# Self-interstitial back-pressure on silicide growth

A silicide particle grows from dissolved metal atoms M inside a silicon crystal at uniform temperature $T$. The problems below rest on three premises.

1. The metal atoms occupy interstitial sites. They and the silicon self-interstitials I form dilute ideal solutions of neutral species. Vacancies are absent.
2. The silicide has the fixed composition $\mathrm{M}_\nu\mathrm{Si}$ and the volume $V_P$ per formula unit. The host has the volume $\Omega$ per atom, and $V_P>\Omega$.
3. The particle makes room for itself by moving host atoms into interstitial sites. The elastic energy, the interface energy and the external pressure are set to zero, so that neither strain nor curvature enters.

Concentrations $C$ are numbers per unit volume, chemical potentials $\mu$ are taken per atom, and $k$ is Boltzmann's constant. The supersaturations of metal and self-interstitials are the ratios

$$S_M=\frac{C_M}{C_M^{\mathrm{eq}}},\qquad S_I=\frac{C_I}{C_I^{\mathrm{eq}}},$$

so that $S=1$ means saturation. Here $C_I^{\mathrm{eq}}$ is the concentration of self-interstitials in equilibrium with a free surface, where they can join the lattice. The solubility $C_M^{\mathrm{eq}}$ is the concentration of metal in equilibrium with the silicide in a crystal that has $C_I=C_I^{\mathrm{eq}}$.

## Problem 1. The number of ejected interstitials

Find the number $m$ of self-interstitials ejected per precipitated metal atom, and write the growth reaction.

**Solution.** One formula unit of silicide takes the space of $V_P/\Omega$ host atoms. One of these atoms is built into the silicide, and the remaining $V_P/\Omega-1$ leave as self-interstitials. The formula unit contains $\nu$ metal atoms, so

$$m=\frac{1}{\nu}\left(\frac{V_P}{\Omega}-1\right).\tag{1}$$

This number is an average over many atoms and need not be an integer. It is positive by premise 2. The product $m\Omega=(V_P-\Omega)/\nu$ is the excess volume of the silicide per metal atom.

Each precipitated metal atom removes $V_P/(\nu\Omega)=1/\nu+m$ atoms from host lattice sites. With Si denoting an atom on such a site, the reaction is

$$\mathrm{M}+\left(\frac1\nu+m\right)\mathrm{Si}\;\longrightarrow\;\frac1\nu\,\mathrm{M}_\nu\mathrm{Si}+m\,\mathrm{I}.\tag{2}$$

Both sides contain one metal atom and $1/\nu+m$ silicon atoms.

## Problem 2. Equilibrium at the interface

(a) Find the change $\Delta g$ of the Gibbs free energy per precipitated metal atom, and from it the condition of interface equilibrium.

(b) Express the effect of the self-interstitials as a pressure that opposes growth.

**Solution.** (a) Let $\mu_{\mathrm{Si}}$ be the free energy per atom of the perfect host and $g_P$ that of one formula unit of silicide. A self-interstitial that joins the lattice at a free surface becomes a host atom, so its chemical potential at $S_I=1$ equals $\mu_{\mathrm{Si}}$. For ideal solutions it follows that

$$\mu_I=\mu_{\mathrm{Si}}+kT\ln S_I,\qquad \mu_M=\mu_M^{\mathrm{eq}}+kT\ln S_M .$$

Products minus reactants in reaction (2) give

$$\Delta g=\frac{g_P}{\nu}+m\mu_I-\mu_M-\left(\frac1\nu+m\right)\mu_{\mathrm{Si}}
=\left[\frac{g_P-\mu_{\mathrm{Si}}}{\nu}-\mu_M^{\mathrm{eq}}\right]+mkT\ln S_I-kT\ln S_M .$$

By the definition of the solubility, $\Delta g$ vanishes at $S_M=S_I=1$. The square bracket is therefore zero, and

$$\Delta g=-kT\ln\frac{S_M}{S_I^{\,m}}.\tag{3}$$

The interface is in equilibrium when $\Delta g=0$, that is, when

$$\boxed{S_M=S_I^{\,m}}\tag{4}$$

with both supersaturations taken at the interface. Since $m>0$, the particle grows for $S_I<S_M^{1/m}$, stops growing at $S_I=S_M^{1/m}$, and dissolves for $S_I>S_M^{1/m}$. Equivalently, an interstitial supersaturation raises the metal concentration in equilibrium with the silicide from $C_M^{\mathrm{eq}}$ to $C_M^{\mathrm{eq}}S_I^{\,m}$.

(b) Equation (3) can be written as

$$\Delta g=p_I\,m\Omega-kT\ln S_M,\qquad p_I=\frac{kT}{\Omega}\ln S_I .\tag{5}$$

The first term of $\Delta g$ equals the work of creating the excess volume $m\Omega$ against a pressure $p_I$. This defines the back-pressure of the self-interstitials. Growth stops when it reaches $kT\ln S_M/(m\Omega)$.

## Problem 3. Arrest in a closed volume

A region that contains silicide particles exchanges no atoms with its surroundings and has no sink for self-interstitials. It starts with $S_M=S_0>1$ and $S_I=1$. Take the concentrations as uniform and the volume of the solution as constant. Show that precipitation ends at a unique state, and find an equation for that state.

**Solution.** After $n$ metal atoms per unit volume have precipitated, reaction (2) gives

$$S_M=S_0-\frac{n}{C_M^{\mathrm{eq}}},\qquad S_I=1+\frac{mn}{C_I^{\mathrm{eq}}}.$$

The derivative of the free energy per unit volume with respect to $n$ is $\Delta g$. From Eq. (3), the second derivative is

$$\frac{d\,\Delta g}{dn}=kT\left(\frac{1}{C_M}+\frac{m^2}{C_I}\right)>0 .$$

At $n=0$ we have $\Delta g=-kT\ln S_0<0$. At $n=(S_0-1)C_M^{\mathrm{eq}}$ the whole metal excess has precipitated, so $S_M=1$, $S_I>1$ and $\Delta g>0$. Hence $\Delta g$ has a single zero between these two values of $n$, and this zero is the minimum of the free energy.

Eliminating $n$ between the two balances gives

$$S_0-S_M=\varepsilon\,(S_I-1),\qquad \varepsilon=\frac{C_I^{\mathrm{eq}}}{m\,C_M^{\mathrm{eq}}}.$$

Define $s(\lambda)$, for $\lambda>0$, as the positive root of

$$S_0-s^m=\lambda\,(s-1),\tag{6}$$

and define

$$\varphi(\lambda)=\frac{S_0-s^m}{S_0-1}=\frac{\lambda\,(s-1)}{S_0-1}.\tag{7}$$

With Eq. (4), the final state then has

$$S_I=s(\varepsilon),\qquad n=\frac{C_I^{\mathrm{eq}}}{m}\,\bigl[s(\varepsilon)-1\bigr],\tag{8}$$

and $\varphi(\varepsilon)$ is the fraction of the metal excess that has precipitated. The value of $S_M$ in the stopping condition $S_I=S_M^{1/m}$ is that of the metal still in solution, which is lower than $S_0$.

## Problem 4. The root and its bounds

Let $s_*=S_0^{1/m}$.

(a) Show that $1<s<s_*$, and find the limits of $s$ and $\varphi$ for small and large $\lambda$.

(b) For $0<m\le1$, bound $s-1$ from both sides.

(c) Solve Eq. (6) for $m=1/2$.

**Solution.** (a) The left side of Eq. (6) decreases with $s$, from $S_0-1$ at $s=1$ to zero at $s=s_*$. The right side increases and vanishes at $s=1$. The two sides therefore cross once, between $1$ and $s_*$. Implicit differentiation gives

$$\frac{ds}{d\lambda}=-\frac{s-1}{\lambda+ms^{m-1}}<0,$$

so $s$ falls and $\varphi$ rises with $\lambda$. Because $0<S_0-s^m<\lambda(s_*-1)$, the limit $\lambda\to0$ gives $s\to s_*$ and $\varphi\to0$. Because $0<s-1<(S_0-1)/\lambda$, the limit $\lambda\to\infty$ gives $s\to1$ and $\varphi\to1$.

(b) For $m\le1$ the function $s^m$ is concave. On the interval from $1$ to $s_*$ it lies on or above its chord, and on or below its tangent at $s_*$:

$$1+\lambda_c\,(s-1)\le s^m\le S_0-\kappa\,(s_*-s).$$

The slopes of the chord and of the tangent are

$$\lambda_c=\frac{S_0-1}{s_*-1},\qquad \kappa=m\,S_0^{\,1-1/m}.\tag{9}$$

Insert $s^m=S_0-\lambda(s-1)$ from Eq. (6). The left inequality becomes $(\lambda+\lambda_c)(s-1)\le\lambda_c(s_*-1)$, and the right one becomes $(\lambda+\kappa)(s-1)\ge\kappa(s_*-1)$. Together they give

$$\frac{s_*-1}{1+\lambda/\kappa}\le s-1\le\frac{s_*-1}{1+\lambda/\lambda_c}.\tag{10}$$

Thus $s-1$ falls short of $s_*-1$ by a fraction smaller than $\lambda/\kappa$. For $\lambda\ll\kappa$ the stopping condition can be evaluated with $S_0$ in place of $S_M$, with this bound on the error.

(c) With $u=\sqrt s$, Eq. (6) reads $\lambda u^2+u-(S_0+\lambda)=0$. Its positive root gives

$$s(\lambda)=\left[\frac{2\,(S_0+\lambda)}{1+\sqrt{1+4\lambda\,(S_0+\lambda)}}\right]^2 ,\tag{11}$$

which tends to $S_0^2=s_*$ as $\lambda\to0$.

## Problem 5. Steady growth with an interstitial sink

The particle is now a long rod, and all currents are counted per unit length. A reservoir holds the metal at the supersaturation $S_0>1$ on an outer boundary, and a sink holds the self-interstitials at saturation on its own surface. Add the following premises.

- Both species move by diffusion with constant coefficients $D_M$ and $D_I$, without drift, and their fields are steady for the instantaneous geometry.
- The interface is in local equilibrium, so that Eq. (4) holds on it.
- Transport along the interface keeps $S_M$ and $S_I$ uniform on it, so that reaction (2) links the total currents.

Find the number $J$ of metal atoms that precipitate per unit length and time, and its limiting forms.

**Solution.** Each steady field obeys Laplace's equation. By linearity, the current between two boundaries is $\Gamma DC^{\mathrm{eq}}$ times the difference of their supersaturations, where the dimensionless shape factor $\Gamma$ is fixed by the geometry. The metal current towards the rod is $J$, and the interstitial current away from it is $mJ$:

$$J=\Gamma_MD_MC_M^{\mathrm{eq}}\,(S_0-S_M),\qquad mJ=\Gamma_ID_IC_I^{\mathrm{eq}}\,(S_I-1).$$

Eliminating $J$ gives

$$S_0-S_M=\Lambda\,(S_I-1),\qquad \Lambda=\frac{\Gamma_ID_IC_I^{\mathrm{eq}}}{m\,\Gamma_MD_MC_M^{\mathrm{eq}}}.\tag{12}$$

With $S_M=S_I^{\,m}$ this is Eq. (6) for $\lambda=\Lambda$. The ratio $\varepsilon$ of the closed volume compared how much of each species the crystal holds, whereas $\Lambda$ compares how much it transports. The interface has $S_I=s(\Lambda)$, and

$$J=\frac{\Gamma_ID_IC_I^{\mathrm{eq}}}{m}\,\bigl[s(\Lambda)-1\bigr]=J_0\,\varphi(\Lambda),\qquad J_0=\Gamma_MD_MC_M^{\mathrm{eq}}\,(S_0-1).\tag{13}$$

Since $s>1$, the rate is positive: the sink replaces the arrest of Problem 3 by continued growth.

For $\Lambda\to\infty$ the ratio $J/J_0$ tends to one, so $J_0$ is the rate limited by metal diffusion, without back-pressure. For $\Lambda\to0$ the interface value $S_I$ tends to $S_0^{1/m}$, and $J/J_s$ tends to one, where

$$J_s=\frac{\Gamma_ID_IC_I^{\mathrm{eq}}}{m}\left(S_0^{1/m}-1\right)\tag{14}$$

is the rate limited by the removal of interstitials. It does not contain $D_M$.

Equations (9) and (12) give $J_s/J_0=\Lambda/\lambda_c$. For $m\le1$ the bounds (10) then become

$$\frac{J_s}{1+\Lambda/\kappa}\le J\le\left(\frac1{J_0}+\frac1{J_s}\right)^{-1}.\tag{15}$$

The two limiting rates are equal at $\Lambda=\lambda_c$.

The rate follows $J_s$ at small $\Lambda$, bends over near $\lambda_c$ and levels off towards $J_0$, as the plot of $J/J_0$ for $m=1/2$ and $S_0$ = 10 shows; here $\lambda_c$ = 0.0909. Both bounds (15) merge with the full rate when the removal of interstitials limits growth. At large $\Lambda$ only the upper bound has the correct limit, while the lower one tends to the fraction $\kappa/\lambda_c$ = 0.55 of $J_0$.

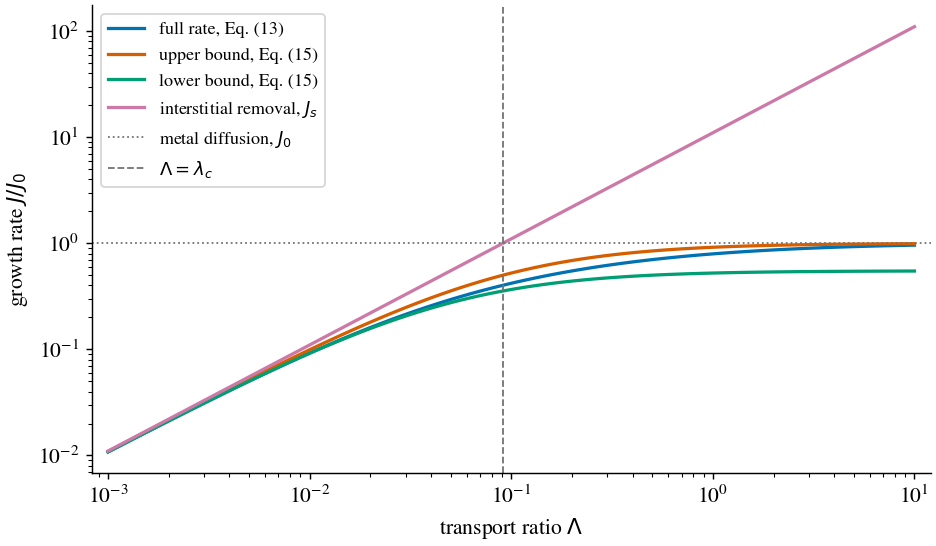

## Problem 6. A rod beside an edge dislocation

The rod has a circular section of radius $a$. A straight edge dislocation, with a Burgers vector of magnitude $b$, runs parallel to it at a distance $d$ from its axis. The dislocation is an ideal sink, which holds the self-interstitials at saturation on a cylinder of capture radius $r_0$, with $d>a+r_0$. It neither traps nor obstructs the metal. The metal reservoir is a cylinder of radius $R>d+r_0$, coaxial with the rod. The interstitial field extends over the unbounded cross-sectional plane, with no net current to infinity.

(a) Find $\Gamma_M$ and $\Gamma_I$.

(b) Find the growth speed $\dot a$ of the rod, taken to stay circular, and the climb speed $v$ of the dislocation.

**Solution.** (a) At a distance $r$ from the axis of the rod, the metal supersaturation is $S_M+(S_0-S_M)\ln(r/a)/\ln(R/a)$. Fick's law, integrated over a circle around the rod, gives

$$\Gamma_M=\frac{2\pi}{\ln(R/a)}.\tag{16}$$

For the interstitials, take Cartesian coordinates $x,y$ in the cross-section and consider

$$\psi=\frac12\ln\frac{(x+c)^2+y^2}{(x-c)^2+y^2}.$$

This function is harmonic except at a line source at $(c,0)$ and an equal line sink at $(-c,0)$, so it carries no net current to infinity. Exponentiating and rearranging shows that its level curves are circles:

$$(x-c\coth\psi)^2+y^2=\frac{c^2}{\sinh^2\psi}.$$

Identify the surface of the rod with $\psi=\alpha>0$ and the capture cylinder with $\psi=-\beta<0$. Their radii and the distance between their centres require

$$c=a\sinh\alpha=r_0\sinh\beta,\qquad d=a\cosh\alpha+r_0\cosh\beta .$$

The last relation reads $d=\sqrt{a^2+c^2}+\sqrt{r_0^2+c^2}$, which fixes one positive $c$ for each $d>a+r_0$. Squaring it and using $c^2=ar_0\sinh\alpha\sinh\beta$ gives

$$d^2=a^2+r_0^2+2ar_0\cosh(\alpha+\beta).$$

The interstitial supersaturation that equals $S_I$ on the rod and $1$ on the capture cylinder is

$$1+(S_I-1)\,\frac{\psi+\beta}{\alpha+\beta}.$$

The rod encloses the source point. Near that point $\psi$ is minus the logarithm of the distance from it, plus a smooth harmonic function. By Gauss's theorem, the flux of $-\nabla\psi$ out of the rod is therefore $2\pi$. The interstitial current is $2\pi D_IC_I^{\mathrm{eq}}(S_I-1)/(\alpha+\beta)$, so

$$\Gamma_I=\frac{2\pi}{\operatorname{arcosh}\dfrac{d^2-a^2-r_0^2}{2ar_0}}.\tag{17}$$

For $d\gg a+r_0$ this becomes $2\pi/\ln[d^2/(ar_0)]$, a logarithmic dependence on the distance.

(b) Each metal atom adds the volume $V_P/\nu$ to the rod, so $2\pi a\dot a=JV_P/\nu$. Each absorbed interstitial adds the volume $\Omega$ to the extra half-plane of the dislocation. This half-plane is a slab of thickness $b$, so $bv=mJ\Omega$. Hence

$$\dot a=\frac{JV_P}{2\pi a\nu},\qquad v=\frac{mJ\Omega}{b},\qquad \frac{v}{\dot a}=\frac{2\pi a}{b}\left(1-\frac{\Omega}{V_P}\right),\tag{18}$$

where the ratio follows from Eq. (1).

## Problem 7. Copper precipitation beside a dislocation

Consider a model of copper in silicon at $T$ = 1100 K with $S_0$ = 10. All parameters in the following table are assumed, and the results are those of this model.

| Assumed parameter | Value |
|---|---|
| Copper atoms per formula unit, $\nu$ | 3 |
| Volume per formula unit, $V_P$ | 0.05 nm³ |
| Volume per host atom, $\Omega$ | 0.02 nm³ |
| Copper solubility, $C_M^{\mathrm{eq}}$ | 1 × 10¹⁷ cm⁻³ |
| Interstitial concentration at saturation, $C_I^{\mathrm{eq}}$ | 1 × 10¹⁰ cm⁻³ |
| Copper diffusivity, $D_M$ | 5 × 10⁻⁵ cm²/s |
| Interstitial diffusivity, $D_I$ | 1 × 10⁻⁶ cm²/s |
| Burgers vector, $b$ | 0.4 nm |
| Capture radius, $r_0$ | 1 nm |

(a) Find $m$, the state of arrest in a closed volume without a sink, and the back-pressure in that state.

(b) A silicide rod of radius $a$ = 20 nm lies at $d$ = 100 nm from a dislocation, with the copper reservoir at $R$ = 10000 nm. Find the precipitation rate and identify the process that limits it.

(c) Find the growth and climb speeds at this distance, and at 30 nm and 1000 nm. Compare the time scale of climb with the diffusion time of copper.

(d) Find how the rate of part (b) changes if $S_0$ is lowered to 5, and what happens if the dislocation ceases to absorb.

**Solution.** (a) Equation (1) gives $m$ = 0.50, so Eq. (11) applies. The ceiling on the interstitial supersaturation is $s_*=S_0^2$ = 100. The slopes (9) are $\lambda_c$ = 0.0909 and $\kappa$ = 0.0500.

The closed volume has $\varepsilon$ = 2.00 × 10⁻⁷. By Eq. (10), the final value of $S_I-1$ lies below $s_*-1$ by a fraction smaller than $\varepsilon/\kappa$ = 4.0 × 10⁻⁶. Equation (8) gives $S_I$ = 100 and a precipitated amount $n$ = 1.98 × 10¹² cm⁻³. This is a fraction $\varphi$ = 2.20 × 10⁻⁶ of the copper excess.

The arrest therefore occurs with nearly all of the excess still dissolved. Its driving force, $kT\ln S_M$ = 0.218 eV per copper atom, is balanced in Eq. (5) by the back-pressure $p_I$ = 3.50 GPa.

(b) Equations (16) and (17) give $\Gamma_M$ = 1.01 and $\Gamma_I$ = 1.02, and Eq. (12) gives $\Lambda$ = 4.03 × 10⁻⁹. From Eqs. (11) and (13), the interface has $S_I$ = 100, and the rate is

$J$ = 2.02 × 10⁶ cm⁻¹ s⁻¹.

Without back-pressure the rate would be $J_0$ = 4.55 × 10¹³ cm⁻¹ s⁻¹, so the interstitials multiply it by $\varphi$ = 4.43 × 10⁻⁸. The copper supersaturation drops by $\Lambda(S_I-1)$ = 3.99 × 10⁻⁷ between the reservoir and the rod.

Since $\Lambda\ll\kappa$, the removal of interstitials limits the growth. By Eq. (15), no increase of the copper diffusivity can raise $J$ by more than the fraction $\Lambda/\kappa$ = 8.1 × 10⁻⁸. At the rate $J$, the rod takes up in $\pi R^2n/J$ = 3.1 s as much copper as a closed cylinder of radius $R$ precipitates before its arrest.

(c) Equations (13), (17) and (18) give the following instantaneous values.

| $d$ (nm) | $\Gamma_I$ | $J$ (cm⁻¹ s⁻¹) | $\dot a$ (nm/s) | $v$ (nm/s) |
|---|---|---|---|---|
| 30 | 1.95 | 3.87 × 10⁶ | 5.13 × 10⁻⁵ | 0.00967 |
| 100 | 1.02 | 2.02 × 10⁶ | 2.67 × 10⁻⁵ | 0.00504 |
| 1000 | 0.581 | 1.15 × 10⁶ | 1.53 × 10⁻⁵ | 0.00287 |

From the first row to the last, the distance grows by a factor of 33.3 and the rate falls by a factor of 3.37. In each row $v/\dot a$ = 188, so the dislocation moves faster than the surface of the rod.

At $d$ = 100 nm the time scale of climb is $d/v$ = 2.0 × 10⁴ s. The diffusion time of copper over the distance $R$ is $R^2/D_M$ = 0.020 s, shorter than $d/v$ by more than three orders of magnitude. The steadiness of the interstitial field is a premise, taken from Problem 5.

(d) For $m=1/2$, Eq. (14) reads

$$J_s=2\,\Gamma_ID_IC_I^{\mathrm{eq}}\,\bigl(S_0^2-1\bigr),$$

which is quadratic in the copper supersaturation, whereas $J_0$ is linear in it. Lowering $S_0$ from 10 to 5 multiplies the rate (13) by 0.242, while it multiplies $J_0$ by 0.444.

A dislocation that ceases to absorb corresponds to $\Gamma_I\to0$, and hence to $\Lambda\to0$. Equation (13) then gives $J\to0$, and Eq. (12) gives $S_M\to S_0$. The rod stops growing in a crystal that is still supersaturated with copper, at the interstitial supersaturation $S_I=S_M^{1/m}$, which equals 100 for $S_0$ = 10.